Crack ending at right angles on an interface: order of the stress singularity

1. Premises and conventions

• Two isotropic, linearly elastic half-planes are perfectly bonded along x = 0. Deformation is plane strain, and body forces are absent.
• Material 1 fills x > 0 and is uncracked. Material 2 fills x < 0 and contains a crack along y = 0, x < 0, with traction-free faces. The tip is the origin.
• Polar coordinates r, θ start at the tip. θ = 0 points ahead of the crack into material 1, θ = π/2 is the upper half of the interface and θ = π is the upper crack face.
• The load is symmetric about y = 0. The upper half-plane then suffices, and the lower one follows by reflection.
• Material j has shear modulus μⱼ > 0, Poisson ratio νⱼ with 0 ≤ νⱼ < 1/2, and κⱼ = 3 − 4νⱼ. Hence 1 < κⱼ ≤ 3. The plane-strain modulus is Ēⱼ = 2μⱼ/(1 − νⱼ) = 8μⱼ/(κⱼ + 1).
• A star marks the complex conjugate, and z = x + iy.

Sought are near-tip fields with stress proportional to r^(−s), s real and 0 < s < 1. The lower bound makes the stress singular. The upper bound keeps the energy finite: the energy density varies as r^(−2s), and ∫ r^(1−2s) dr converges at r = 0 when s < 1. Put

λ = 1 − s, 0 < λ < 1.

Displacements then vary as r^λ.

The Dundurs parameters are

α = [μ₁(κ₂+1) − μ₂(κ₁+1)] / [μ₁(κ₂+1) + μ₂(κ₁+1)]
β = [μ₁(κ₂−1) − μ₂(κ₁−1)] / [μ₁(κ₂+1) + μ₂(κ₁+1)].

Dividing the numerator and denominator of α by (κ₁+1)(κ₂+1) gives α = (Ē₁ − Ē₂)/(Ē₁ + Ē₂). So α > 0 means that the uncracked material 1 has the larger plane-strain modulus.

Result to be derived:

cos πs = 2(β − α)(1 − s)²/(1 + β) + (α + β²)/(1 − β²).   (R)

2. Complex representation

The Kolosov–Muskhelishvili representation of plane elasticity uses two analytic functions Φ(z), Ψ(z):

2μ(u + iv) = κΦ − zΦ′* − Ψ*   (1)
σrr + σθθ = 2(Φ′ + Φ′*)   (2)
σθθ − σrr + 2iσrθ = 2e^(2iθ)(z*Φ″ + Ψ′).   (3)

Half the sum of (2) and (3), conjugated, is

σθθ − iσrθ = Φ′ + Φ′* + e^(−2iθ)(zΦ″* + Ψ′*).

Define T = Φ + zΦ′* + Ψ*. On a ray of fixed θ, dz/dr = e^(iθ), so

dT/dr = e^(iθ)[Φ′ + Φ′* + e^(−2iθ)(zΦ″* + Ψ′*)] = e^(iθ)(σθθ − iσrθ).   (4)

T therefore carries the traction on a ray. If T varies as r^λ with λ > 0, two statements follow:
• A ray is traction-free when the coefficient of r^λ in T vanishes.
• Traction is continuous across a ray when the coefficients of T on its two sides agree.

Powers suffice for Φ and Ψ. An Airy function r^(λ+1)g(θ) is biharmonic when

(d²/dθ² + (λ+1)²)(d²/dθ² + (λ−1)²) g = 0.

For 0 < λ < 1 this has four independent real solutions, the cosines and sines of (λ+1)θ and (λ−1)θ. The choice Φ = az^λ, Ψ = bz^λ with complex a, b has four real constants and yields all four solutions through the Airy function Re(z*Φ + ∫Ψ dz). Continuity at every r on the interface requires the same λ in both materials.

3. Material 1: symmetry

Let Φ₁ = Az^λ, Ψ₁ = B₀z^λ. On θ = 0 symmetry demands v = 0 and σrθ = 0. By (1) and (4),

Im(κ₁A − λA* − B₀*) = 0, Im(A + λA* + B₀*) = 0.

Adding gives (κ₁ + 1) Im A = 0, so A is real. The second condition then makes B₀ real.

Write w = e^(iπλ/2). On the interface, θ = π/2, the parts of the fields are, with r^λ left out,

Φ₁ → Aw
zΦ₁′* → λA e^(i(2−λ)π/2) = −λAw*
Ψ₁* → B₀w*.

Set B = B₀ − λA, which is real and independent of A. Split T into P = Φ and Q = zΦ′* + Ψ*. Then

P₁ = Aw, Q₁ = Bw*.   (5)

In each material T = P + Q, and 2μ(u + iv) = κP − Q.

4. Material 2: free crack face

Use the variable ζ = −z = re^(iχ), χ = θ − π. The crack face is χ = 0 and the interface is χ = −π/2. Let Φ₂ = aζ^λ, Ψ₂ = bζ^λ. Since dζ/dz = −1,

zΦ₂′* = (−ζ)(−λa*(ζ*)^(λ−1)) = λa* r^λ e^(i(2−λ)χ).

At χ = 0 the coefficient of T must vanish:

a + λa* + b* = 0, so b* = −a − λa*.   (6)

At χ = −π/2 the factors are e^(iλχ) = w*, e^(i(2−λ)χ) = e^(−iπ)w = −w and e^(−iλχ) = w. Hence

P₂ = aw*
Q₂ = −λa*w + b*w = −(a + 2λa*)w.   (7)

5. Bonding conditions

With m = μ₁/μ₂, continuity of traction and displacement reads

P₁ + Q₁ = P₂ + Q₂
κ₁P₁ − Q₁ = m(κ₂P₂ − Q₂).

Adding the two lines eliminates Q₁. Subtracting the second from κ₁ times the first eliminates P₁:

(1+κ₁)P₁ = (1 + mκ₂)P₂ + (1 − m)Q₂
(1+κ₁)Q₁ = (κ₁ − mκ₂)P₂ + (κ₁ + m)Q₂.

Let N = m(κ₂+1) + κ₁ + 1. The definitions of α and β give

1 + α = 2m(κ₂+1)/N, 1 − α = 2(κ₁+1)/N
1 + β = 2(1 + mκ₂)/N, 1 − β = 2(κ₁ + m)/N
β − α = 2(1 − m)/N, α + β = 2(mκ₂ − κ₁)/N.

The first four expressions are positive, so −1 < α < 1 and −1 < β < 1. Multiplying the bonding equations by 2/N yields

(1 − α)P₁ = (1 + β)P₂ + (β − α)Q₂   (8)
(1 − α)Q₁ = −(α + β)P₂ + (1 − β)Q₂.   (9)

The four elastic constants now enter through α and β.

6. Two real equations

By (5), w*P₁ = A and wQ₁ = B must be real. Multiply (8) by w* and (9) by w, insert (7), and use ww* = 1:

(1 − α)A = (1 + β)a(w*)² − (β − α)(a + 2λa*)   (10)
(1 − α)B = −(α + β)a − (1 − β)(a + 2λa*)w².   (11)

Write a = p + iq, C = cos πλ, S = sin πλ. Then w² = C + iS and

a + 2λa* = (1+2λ)p + i(1−2λ)q.

The imaginary parts of (10) and (11) must vanish:

−(1+β)S p + [(1+β)C − (β−α)(1−2λ)] q = 0   (12)
(1−β)(1+2λ)S p + [(α+β) + (1−β)(1−2λ)C] q = 0.   (13)

Conversely, any real p, q satisfying (12) and (13) give real A, B through (10) and (11), and every condition is met.

7. Characteristic equation

A nonzero solution (p, q) requires a vanishing determinant:

−S { (1+β)(α+β) + (1−β²)C[(1−2λ) + (1+2λ)] − (1−β)(β−α)(1−4λ²) } = 0.

For 0 < λ < 1, S > 0, so the brace vanishes. Its parts are

(1−2λ) + (1+2λ) = 2
(1+β)(α+β) − (1−β)(β−α) = 2(α + β²).

The brace becomes

2(1−β²)C + 2(α+β²) + 4λ²(1−β)(β−α) = 0.

Division by 2(1−β²) gives

cos πλ + 2(β−α)λ²/(1+β) + (α+β²)/(1−β²) = 0.   (14)

With λ = 1 − s, cos πλ = −cos πs, and (14) is (R).

Check: for identical materials α = β = 0. Then cos πs = 0 and s = 1/2.

8. There is one root in 0 < s < 1

Call the left side of (14) f(λ), and let k = 2(β−α)/(1+β). The end values are

f(0) = (1+α)/(1−β²) > 0
f(1) = −(1+α)(1−2β)/(1−β²).

The sign of f(1) needs β < 1/2. From the definitions,

N(1 − 2β) = m(3 − κ₂) + 3κ₁ − 1 > 0,

because κ₂ ≤ 3 and κ₁ > 1. So f(1) < 0, and by continuity a root exists.

For uniqueness, write

f′(λ) = λ[2k − π sin(πλ)/λ].

The function sin(πλ)/λ has derivative (πλ cos πλ − sin πλ)/λ². Its numerator is 0 at λ = 0 and has derivative −π²λ sin πλ < 0, so it is negative on 0 < λ < 1. Thus sin(πλ)/λ decreases and the bracket in f′ increases. f′ can change sign at most once, from negative to positive.

An f that rises throughout contradicts f(0) > 0 > f(1). So f first falls. If it later rises, it rises towards the negative value f(1) and has no zero on that part. On the falling part it passes from positive to negative once. The root is unique.

Position relative to 1/2:

f(1/2) = (α + β)/(2(1 − β)).

f is positive below its root and negative above it. If α + β > 0, the root has λ > 1/2, hence s < 1/2. If α + β < 0, then s > 1/2. If α + β = 0, then s = 1/2. Since α + β has the sign of μ₁κ₂ − μ₂κ₁, the singularity is stronger than r^(−1/2) when μ₁/κ₁ < μ₂/κ₂.

The exponent s falls steadily as α rises, and the three curves cross at s = 1/2 where α = 0. They stay close together for α < 0 and spread apart for α > 0, where a larger β gives a weaker singularity. Plotted is the root of (R) against α, with the ratio β/α held at 0, 1/4 and 1/2.

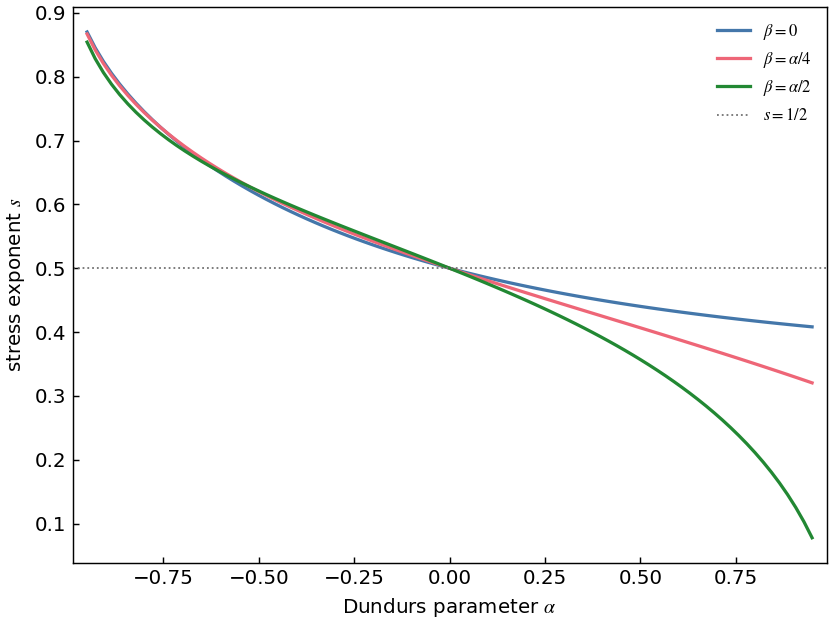

9. Opening and stress ahead

At the root, (12) fixes the ratio

t = p/q = [(1+β)C − (β−α)(1−2λ)] / [(1+β)S].   (15)

If q were zero, (12) would make p zero too. So q measures the amplitude of every nonzero field.

On the upper crack face T = 0, so Q = −P and (1) gives 2μ₂(u + iv) = (κ₂+1)a r^λ. The lower face moves by the opposite v. The opening at distance r behind the tip is

δ(r) = 2v = (κ₂+1)q r^λ/μ₂ = 8q r^(1−s)/Ē₂.   (16)

An open crack has q > 0.

The real parts of (10) and (11) are

(1−α)A/q = (1+β)(tC + S) − (β−α)(1+2λ)t   (17)
(1−α)B/q = −(α+β)t − (1−β)[(1+2λ)tC − (1−2λ)S].   (18)

On θ = 0, (4) gives σyy = λr^(λ−1)(A + λA + B₀), with B₀ = B + λA. Hence

σyy(r, 0) = H q r^(−s), H = λ[(1+2λ)A + B]/q.   (19)

Eliminating q between (16) and (19), at equal distances r ahead of and behind the tip,

σyy(r, 0) = H Ē₂ δ(r)/(8r).   (20)

Check: for identical materials λ = 1/2, C = 0 and S = 1. Then t = 0, A = q, B = 0 and H = 1.

10. A short advance into material 1

Let the tip advance straight ahead by d into material 1, with d small against every other length of the body. The leading surrounding field is then the one of amplitude q. The new tip lies inside a homogeneous material and has a mode I stress intensity factor K, with unit stress × length^(1/2). The amplitude q has unit stress × length^s. Linearity and dimensions give

K = c q d^(1/2−s),

where c depends on the elastic ratios alone. Take c ≠ 0 as a premise. Irwin's relation for plane strain gives the energy release rate

G = K²/Ē₁ = c²q²d^(1−2s)/Ē₁.   (21)

As d → 0 at fixed q, G grows without bound if s > 1/2 and tends to zero if s < 1/2.

11. Illustration: crack in TiN reaching a SiO₂ underlayer

Material 2 is the cracked TiN layer and material 1 is the uncracked SiO₂. The layers are modelled as the two half-planes, at distances from the tip small against both thicknesses.

TiN. Compiled values (X. Wang et al. 2016) are C₁₁ = 625 GPa, C₁₂ = 165 GPa and C₄₄ = 163 GPa. The layer is assumed to be a randomly oriented polycrystal whose shear modulus is the mean of the Voigt and Reuss values:

bulk modulus = (C₁₁ + 2C₁₂)/3 = 318 GPa
Voigt: (C₁₁ − C₁₂ + 3C₄₄)/5 = 190 GPa
Reuss: 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 184 GPa
μ₂ = 187 GPa.

With bulk modulus K₂, ν₂ = (3K₂ − 2μ₂)/[2(3K₂ + μ₂)] = 0.254. Hence κ₂ = 1.98 and Ē₂ = 502 GPa.

SiO₂. Assumed model parameters are Young's modulus E₁ = 70 GPa and ν₁ = 0.17. Then μ₁ = E₁/[2(1+ν₁)] = 29.9 GPa and κ₁ = 2.32.

Dundurs parameters:

α = −0.749, β = −0.306.

Both are negative, so α + β < 0 and section 8 predicts s > 1/2. The coefficients in (R) are

2(β − α)/(1 + β) = 1.28, (α + β²)/(1 − β²) = −0.723.

The root in 0 < s < 1 is

s = 0.712.

Both sides of (R) then equal −0.617. In this model the stress varies as r^(−0.712) and the opening as r^0.288. Reducing r by a factor 10 multiplies the stress by 5.15, against 3.16 for identical materials.

From (15) and (17)–(19), t = 0.440 and H = 0.167. Take a made-up opening δ = 1 nm at r = 100 nm behind the tip, and let the leading field hold at this distance on both sides. Equation (20) gives the normal stress at the same distance ahead, in the SiO₂:

σyy = 105 MPa.

For a short advance into the SiO₂, (21) gives G ∝ d^(−0.423). At fixed q, reducing d by the factor 10 multiplies G by 2.65. With a fixed positive fracture energy of the SiO₂, G exceeds that energy for sufficiently small d. These results belong to the model with the assumed SiO₂ parameters and the averaged TiN constants.